Dear colleague,

An oxide that can pass oxygen to a sink, and the electrons of the resulting vacancies to the gate, sets a ceiling on the effective work function that you extract from the flat-band voltage, provided it has enough sites that can become vacant. Under the premises below, and with the supply of sites specified in Steps 5 and 6, the ceiling is

$$\Phi_{\mathrm{lim}}=E_d+\frac{G}{2},$$

where $G$ is the cost of forming a neutral vacancy and placing its oxygen in the sink, and $E_d$ is the mean depth of the vacancy's two electrons below the vacuum level.

## Premises and conventions

**1. The stack.** The gate is an ideal metal filling $x<0$. The oxide occupies $0<x<t$ and has a uniform permittivity $\varepsilon=\kappa\varepsilon_0$. Beyond it lie an uncharged interface layer and the silicon. Vacancies are the sole charges in the oxide, and their charge is smeared out parallel to the interfaces, so that the electrostatic potential $\psi$ depends on $x$ alone. I set $\psi(0)=0$, write $e>0$ for the elementary charge and use a prime for $d/dx$.

**2. The energy scale.** Depths are counted positive downward from a local vacuum level $E_{\mathrm{vac}}(x)=E_{\mathrm{vac}}(0)-e\psi(x)$. This level lies a fixed height above the conduction band edge of the oxide and continues without a step into the silicon. The Fermi level of the gate lies a depth $\Phi_m$ below $E_{\mathrm{vac}}(0)$. The quantity $\Phi_m$ includes any dipole of the metal–oxide contact and does not depend on the vacancies. Seen from a point $x$ in the oxide, the gate Fermi level therefore lies at the depth

$$\phi(x)=\Phi_m-e\psi(x). \tag{1}$$

**3. The vacancy cost.** The Gibbs free energy $G$ is the change on taking one oxygen atom out of the oxide, leaving a neutral vacancy, plus the chemical potential of that atom in the sink. The sink is a reservoir that stays uncharged, and $G$ depends neither on the position of the vacancy nor on how many vacancies exist.

**4. The vacancy levels.** Lifting the first electron from a neutral vacancy to the local vacuum level costs the free energy $E_1$, and lifting the second costs $E_2$, lattice relaxation included. Their mean is $E_d=(E_1+E_2)/2$. I require

$$G>0,\qquad G>E_2-E_1. \tag{2}$$

**5. The sites.** Oxygen sites that can become vacant have a uniform density $n_s$, so the vacancy density obeys $0\le n(x)\le n_s$. Vacancies interact through $\psi$ and in no other way.

**6. The equilibrium.** During the anneal the oxygen equilibrates with the sink and the vacancy electrons equilibrate with the gate. The silicon is held at flat band and exchanges no electrons with the vacancies. The charge profile is then frozen, and the flat-band voltage is read with $\Phi_m$ unchanged.

**7. The entropy.** The configurational entropy of the vacancies is left out in Steps 1 to 5 and included in Step 6.

## Step 1. The cost of one vacancy

Form a neutral vacancy at $x$, lift its electrons to the local vacuum level, and let them drop to the Fermi level of the gate. By (1), each electron returns the energy $\phi(x)$ in that drop. Vacancies of charge $0$, $+e$ and $+2e$ thus cost

$$g_0=G,\qquad g_1=G+E_1-\phi,\qquad g_2=G+2E_d-2\phi .$$

The last of these vanishes at the depth $\Phi_{\mathrm{lim}}=E_d+G/2$, and in terms of that depth

$$g_2(x)=2\left[\Phi_{\mathrm{lim}}-\phi(x)\right]. \tag{3}$$

The factor $1/2$ in front of $G$ arises because two electrons share the cost of one vacancy.

The conditions (2) remove the other two charge states. The neutral vacancy costs more than an intact site, since $G>0$. Where $\phi\le\Phi_{\mathrm{lim}}$, the singly charged vacancy also costs more than an intact site:

$$g_1\ge G+E_1-\Phi_{\mathrm{lim}}=\tfrac12\left[G-(E_2-E_1)\right]>0 .$$

Where $\phi\ge\Phi_{\mathrm{lim}}$, it costs more than the doubly charged vacancy:

$$g_1-g_2=\phi-E_2\ge\Phi_{\mathrm{lim}}-E_2=\tfrac12\left[G-(E_2-E_1)\right]>0 .$$

The cheapest state of a site is therefore either the intact site or the doubly charged vacancy. From here on $n(x)$ counts doubly charged vacancies, and I write $g$ for $g_2$.

## Step 2. What the flat-band voltage measures

At flat band the silicon carries no charge. The interface layer is uncharged too, so by Gauss's law the field vanishes at $x=t$. Poisson's equation and its boundary conditions read

$$\varepsilon\psi''=-2e\,n(x),\qquad \psi(0)=0,\qquad \psi'(t)=0. \tag{4}$$

Integrating from $x$ to $t$ gives

$$\psi'(x)=\frac{2e}{\varepsilon}\int_x^t n(s)\,ds\ \ge 0. \tag{5}$$

The potential cannot fall on the way from the gate to the silicon, so by (1) the depth $\phi(x)$ cannot rise. A second integration, from $0$ to $x$, with the order of the two integrals exchanged, gives

$$\psi(x)=\frac{2e}{\varepsilon}\left[\int_0^x s\,n(s)\,ds+x\int_x^t n(s)\,ds\right]. \tag{6}$$

Let $\Phi_s$ be the depth of the silicon Fermi level below the vacuum level in the silicon. With no field beyond $x=t$, that vacuum level equals $E_{\mathrm{vac}}(t)$. The Fermi level of the silicon is then $E_{\mathrm{vac}}(t)-\Phi_s$, and that of the gate is $E_{\mathrm{vac}}(t)-\phi(t)$. A gate voltage $V$ puts the gate Fermi level $eV$ below that of the silicon, so

$$eV_{\mathrm{FB}}=\phi(t)-\Phi_s .$$

I define the effective work function by $\Phi_{\mathrm{eff}}=eV_{\mathrm{FB}}+\Phi_s$, which counts the whole effect of the vacancy charge as part of it. With (1) and (6),

$$\Phi_{\mathrm{eff}}=\phi(t)=\Phi_m-\frac{2e^2}{\varepsilon}\int_0^t x\,n(x)\,dx. \tag{7}$$

Each vacancy forms a dipole with its two electrons on the gate, and lowers $\Phi_{\mathrm{eff}}$ in proportion to its distance from the gate.

## Step 3. The free energy of a vacancy profile

Define the excess of the gate over the limit,

$$\Delta=\Phi_m-\Phi_{\mathrm{lim}} .$$

In the absence of any field, (3) gives a cost of $-2\Delta$ per vacancy. To this we must add the energy of the field that the vacancies and their countercharge set up, which is confined to the oxide. The voltage source does no work, because no charge passes to the silicon. The free energy per unit area, counted from the intact oxide, is

$$F[n]=-2\Delta\int_0^t n\,dx+\frac{\varepsilon}{2}\int_0^t(\psi')^2\,dx. \tag{8}$$

Now change the profile by an amount $\delta n$ of any size. Since (4) is linear, the potential changes by a $\delta\psi$ that obeys (4) with $\delta n$ as its source. The cross term in the field energy can be integrated by parts:

$$\varepsilon\int_0^t\psi'\,\delta\psi'\,dx=\varepsilon\Big[\psi\,\delta\psi'\Big]_0^t-\varepsilon\int_0^t\psi\,\delta\psi''\,dx=2e\int_0^t\psi\,\delta n\,dx .$$

The boundary term vanishes because $\psi(0)=0$ and $\delta\psi'(t)=0$. By (1) and (3), the combination $-2\Delta+2e\psi$ equals $g$. Hence

$$F[n+\delta n]-F[n]=\int_0^t g\,\delta n\,dx+\frac{\varepsilon}{2}\int_0^t(\delta\psi')^2\,dx. \tag{9}$$

The cost (3) of a single vacancy is thus the functional derivative of the total free energy, with the repulsion of all the other vacancies contained in $\phi(x)$.

## Step 4. The ceiling

A profile minimises $F$ when it satisfies

$$g(x)\ge0\ \text{ where } n<n_s,\qquad g(x)\le0\ \text{ where } n>0. \tag{10}$$

These conditions are necessary. If the first failed in some region, adding a few vacancies there would make the linear term of (9) negative, and for a small enough addition it would outweigh the quadratic term. If the second failed, removing a few vacancies would lower $F$ in the same way.

They are also sufficient. An allowed change can be positive where $n<n_s$ and negative where $n>0$, so (10) gives $g\,\delta n\ge0$ at every point. The second term of (9) is positive unless $\delta\psi'$ vanishes throughout, which by (4) means $\delta n=0$. A profile that satisfies (10) is therefore the unique minimum.

Suppose that the sites are not exhausted, so that $n<n_s$ in some region. There $g\ge0$, which by (3) means $\phi\le\Phi_{\mathrm{lim}}$. By (5), $\phi$ cannot rise between that region and the silicon. With (7) we obtain

$$\Phi_{\mathrm{eff}}\le\Phi_{\mathrm{lim}}=E_d+\frac G2. \tag{11}$$

## Step 5. The profile that reaches the ceiling

For $\Delta\le0$, try $n=0$. Then $\psi=0$ and $g=-2\Delta\ge0$ throughout, so (10) holds. No vacancies form and $\Phi_{\mathrm{eff}}=\Phi_m$.

For $\Delta>0$, the cost $g$ is lowest next to the gate, because $\psi$ is lowest there. Try a layer with $n=n_s$ for $0<x<w$ and $n=0$ beyond it. Inside the layer (6) gives

$$e\psi(x)=\frac{e^2n_s}{\varepsilon}\left(2wx-x^2\right),$$

and beyond it $e\psi$ keeps the constant value $e^2n_sw^2/\varepsilon$. At $x=w$ the conditions (10) demand $g\le0$ from the left and $g\ge0$ from the right. Since $g$ is continuous, $g(w)=0$, or $e\psi(w)=\Delta$. This fixes the width of the layer and the number $N$ of vacancies per unit area:

$$w=\sqrt{\frac{\varepsilon\Delta}{e^2n_s}},\qquad N=n_sw=\frac{\sqrt{\varepsilon n_s\Delta}}{e}. \tag{12}$$

Substituting $e^2n_s/\varepsilon=\Delta/w^2$ into the potential and using (1), we find inside the layer

$$\phi(x)=\Phi_{\mathrm{lim}}+\Delta\left(1-\frac xw\right)^2,\qquad g(x)=-2\Delta\left(1-\frac xw\right)^2 .$$

Beyond the layer $\phi=\Phi_{\mathrm{lim}}$ and $g=0$. Both conditions (10) are met, so the trial profile is the minimum. In (8) the charge transfer contributes $-2\Delta N$ and the field contributes $\tfrac23\Delta N$, which leaves $F=-\tfrac43\Delta N$, below the value for the intact oxide.

The layer must fit into the oxide: $w\le t$, or equivalently $\Delta\le e^2n_st^2/\varepsilon$. For a larger $\Delta$, the filled profile $n=n_s$ has $g<0$ throughout and satisfies (10), and (7) gives $\Phi_{\mathrm{eff}}=\Phi_m-e^2n_st^2/\varepsilon$, which exceeds $\Phi_{\mathrm{lim}}$. A sufficient supply of sites is therefore a condition of the result. Under premises 1 to 7, and for $\Delta\le e^2n_st^2/\varepsilon$,

$$\boxed{\ \Phi_{\mathrm{eff}}=\min\left(\Phi_m,\ E_d+\frac G2\right)\ } \tag{13}$$

Four consequences follow for your measurements.

- A plot of $\Phi_{\mathrm{eff}}$ against $\Phi_m$ has slope 1 below the limit and slope 0 above it. Two gates above the limit give the same flat-band voltage, although by (12) the one with the larger $\Phi_m$ leaves more vacancies in the oxide.
- The pinned value contains neither $\kappa$, $n_s$ nor $t$. These set the amount of charge needed to reach it and decide whether the oxide can supply that charge.
- Raising $G$ by $\delta G$ at fixed $E_d$ raises the flat-band voltage by $\delta G/2e$ as long as the gate stays pinned. A target $\Phi^*$ is reached when both $\Phi_m\ge\Phi^*$ and $G\ge2(\Phi^*-E_d)$.
- If premise 2 is relaxed to allow a fixed dipole sheet between the oxide and the silicon, the field in the oxide and the profile (12) are unchanged. The step that the sheet makes in the vacuum level, counted positive upward toward the silicon, then adds to $\Phi_{\mathrm{eff}}$ and to its ceiling alike.

## Step 6. Including the configurational entropy

Let each site be either intact or a doubly charged vacancy, with ideal mixing at the anneal temperature $T$. With the vacant fraction $f=n/n_s$, the free energy (8) gains the term

$$k_BT\,n_s\int_0^t\left[f\ln f+(1-f)\ln(1-f)\right]dx .$$

Setting the functional derivative of the sum to zero gives $g+k_BT\ln[f/(1-f)]=0$, that is,

$$f=\frac1{1+e^{y}},\qquad y=\frac{g}{k_BT}. \tag{14}$$

In exponentials such as $e^{y}$, $e$ denotes the base of natural logarithms. At the gate $y$ takes the value $y_0=-2\Delta/k_BT$. If $y_t$ is its value at $x=t$, then (3) and (7) give

$$\Phi_{\mathrm{eff}}=\Phi_{\mathrm{lim}}-\tfrac12k_BT\,y_t. \tag{15}$$

The sign of $y_t$ can be found without solving for the profile. Take $\Delta>0$ and suppose $y_t\le0$. Since $y$ cannot fall with $x$, we would have $y\le0$ and $f\ge1/2$ throughout, and (7) would give $\Phi_m-\Phi_{\mathrm{eff}}\ge e^2n_st^2/2\varepsilon$. But (15) would give $\Phi_m-\Phi_{\mathrm{eff}}\le\Delta=e^2n_sw^2/\varepsilon$, with $w$ from (12). The two statements contradict each other when $t>\sqrt2\,w$. For such an oxide $y_t>0$ at any $T>0$: the entropy lowers $\Phi_{\mathrm{eff}}$, and $\Phi_{\mathrm{lim}}$ remains an upper bound.

To find the size of the shift, insert $g=-2\Delta+2e\psi$ into (4):

$$\lambda^2y''=-f,\qquad \lambda=\sqrt{\frac{\varepsilon k_BT}{4e^2n_s}} .$$

The scaled field $p=\lambda y'$ obeys $\lambda p'=-f$ and vanishes at $x=t$. Dividing one of these relations by the other gives $p\,dp=-f\,dy=d\ln(1+e^{-y})$, which integrates to

$$\frac{p^2}{2}=\ln\frac{1+e^{-y}}{1+e^{-y_t}} .$$

Because $1-f=1/(1+e^{-y})$, this is the same as $1-f=e^{-p^2/2}/(1+e^{-y_t})$. Integrating $dx=-\lambda\,dp/f$ across the oxide then yields

$$\frac t\lambda=\int_0^{p_0}\frac{dp}{1-e^{-p^2/2}/(1+e^{-y_t})},\qquad p_0=\sqrt{2\ln\frac{1+e^{-y_0}}{1+e^{-y_t}}} . \tag{16}$$

Both the integrand and the upper limit grow with $y_t$, so (16) has at most one root, and (15) converts that root into $\Phi_{\mathrm{eff}}$.

## Illustration: a model Re/HfSiO/Si stack with a raised vacancy cost

The gate and oxide parameters here are assumed, so the results belong to the model and are not properties of rhenium or hafnium silicate. For the gate I assume $\Phi_m$ = 5.3 eV. For the oxide I assume $\kappa$ = 12, $t$ = 2 nm, $n_s$ = 10²¹ $\mathrm{cm^{-3}}$, $E_1$ = 3.8 eV and $E_2$ = 4.2 eV, so that $E_d$ = 4.00 eV. The anneal takes place at $T$ = 1000 K, which gives $\lambda$ = 0.120 nm. The vacancy cost is raised from an assumed reference value of 1.2 eV to an assumed value of 2.0 eV, with the levels held fixed. Both costs satisfy (2), and both give $\Delta>0$ and $t>\sqrt2\,w$.

As the target I take the silicon valence band edge. With an assumed electron affinity of 4.05 eV and the compiled room-temperature band gap of 1.12 eV (listed by Wing, 2021), it lies at the depth $\Phi^*$ = 5.17 eV.

| Quantity | Reference cost | Raised cost |
|---|---|---|
| $G$ (eV) | 1.2 | 2.0 |
| $\Phi_{\mathrm{eff}}=\Phi_{\mathrm{lim}}$ from (13) (eV) | 4.60 | 5.00 |
| $\Delta$ (eV) | 0.700 | 0.300 |
| $w$ from (12) (nm) | 0.681 | 0.446 |
| $N$ from (12) ($\mathrm{cm^{-2}}$) | 6.81 × 10¹³ | 4.46 × 10¹³ |
| $y_t$ from (16) | 3.50 | 3.79 |
| $\Phi_{\mathrm{eff}}$ with entropy, from (15) (eV) | 4.45 | 4.84 |

Without vacancies this gate would pass the target, since $\Phi_m>\Phi^*$. Without configurational entropy, the raised cost moves the flat-band voltage up by 0.40 V and reduces the number of vacancies by the factor 1.53. The gate nevertheless remains pinned, at 5.00 eV, which is 0.17 eV short of the target.

With the entropy included, the raised-cost stack lies a further 0.16 eV lower, and the gain in flat-band voltage becomes 0.39 V. Lifting the ceiling itself to the valence band edge takes $G=2(\Phi^*-E_d)$ = 2.34 eV, and by Step 6 the model stack annealed at a finite temperature needs a cost above this value to reach the target.

The plot below shows $\Phi_{\mathrm{eff}}$ against $\Phi_m$ for the reference cost of 1.2 eV and the raised cost of 2.0 eV, with the other parameters of the oxide held fixed. Without entropy, each curve follows (13), rising with slope 1 and then staying at its ceiling, 4.60 eV or 5.00 eV. With the entropy at 1000 K, from (15) and (16), the corner is rounded and $\Phi_{\mathrm{eff}}$ flattens out below the ceiling.

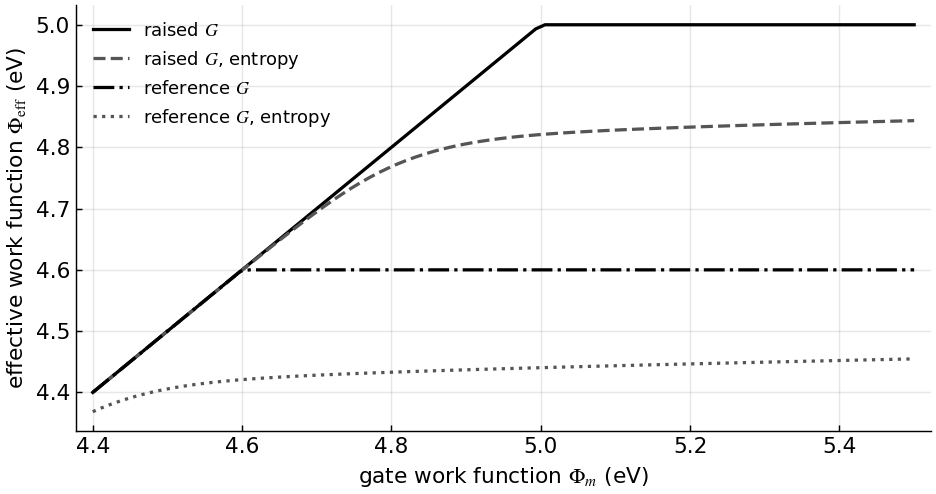

